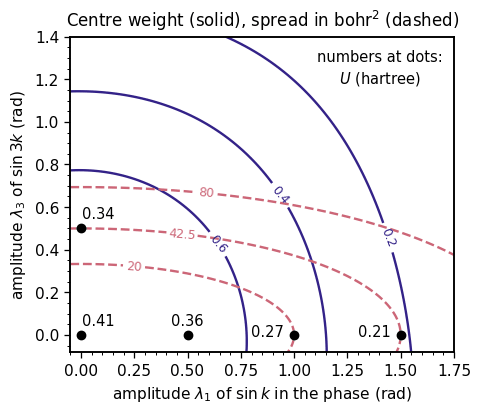

A downfolded Hubbard model often keeps only the on-site repulsion $U$, so the Wannier functions must be chosen with care. Suppose a gauge is to be accepted only if $U$ is at least 0.30 hartree. Computing $U$ for every candidate is costly, and a cheap filter is wanted. Should it limit the quadratic spread $\Omega$, or the weight on the central site?

The figure tests both on the lower, half-filled band of a model chain with two sites per cell. Each Bloch state is multiplied by $e^{-i\varphi(k)}$, with $\varphi=\lambda_1\sin k+\lambda_3\sin 3k$ and $k$ in units of the inverse cell length. This changes the Wannier functions but neither the band nor the screened interaction, which comes from the constrained random-phase approximation.

Start with the dashed curve marked 42.5. It passes through two dots, one on each axis, and only one of them meets the requirement. No ceiling on $\Omega$ can separate them. Lowering the ceiling to just above 20 bohr$^2$ makes matters worse: it rejects the good gauge on the vertical axis and still admits the dot at $\lambda_1=1$, which fails.

Now use the solid curves. Count the dots on the origin side of the one marked 0.6 and check their $U$: the curve sorts all five correctly. A floor of 0.4 would be too lenient, as the dot between these two curves shows.

The shapes of the contours explain the difference. The harmonic $\sin mk$ mixes in copies of the orbital displaced by multiples of $m$ cells. At small amplitude $\lambda_m$, most of the displaced charge goes to cells $\pm m$, and its amount is set by $\lambda_m^2$, whatever $m$ is. The solid curves are therefore nearly circular near the origin. The spread multiplies that charge by the square of its distance. For a cell length of 6 bohr,

$$\Omega\simeq 2+18\left(\lambda_1^2+9\lambda_3^2\right)\ \text{bohr}^2 .$$

The 0.6 curve meets both axes near 0.78 rad. There the formula gives about 13 bohr$^2$ on the horizontal axis and about 100 bohr$^2$ on the vertical one, for the same central weight. On-site repulsion depends mainly on how much charge has left the centre, and much less on how far it has gone.

Less is not zero, however. The dots at 0.5 rad on the two axes have almost equal central weights, yet their $U$ values differ slightly. The gauge that sends charge farther has the smaller one, because distant charge repels the centre less.

For this purpose, then, filter by central weight, with a floor of 0.6 in this chain, and compute $U$ explicitly for the gauges that survive. Another material needs its own floor. The choice matters because the model is truncated: if every interaction element were kept, all these gauges would give the same energies.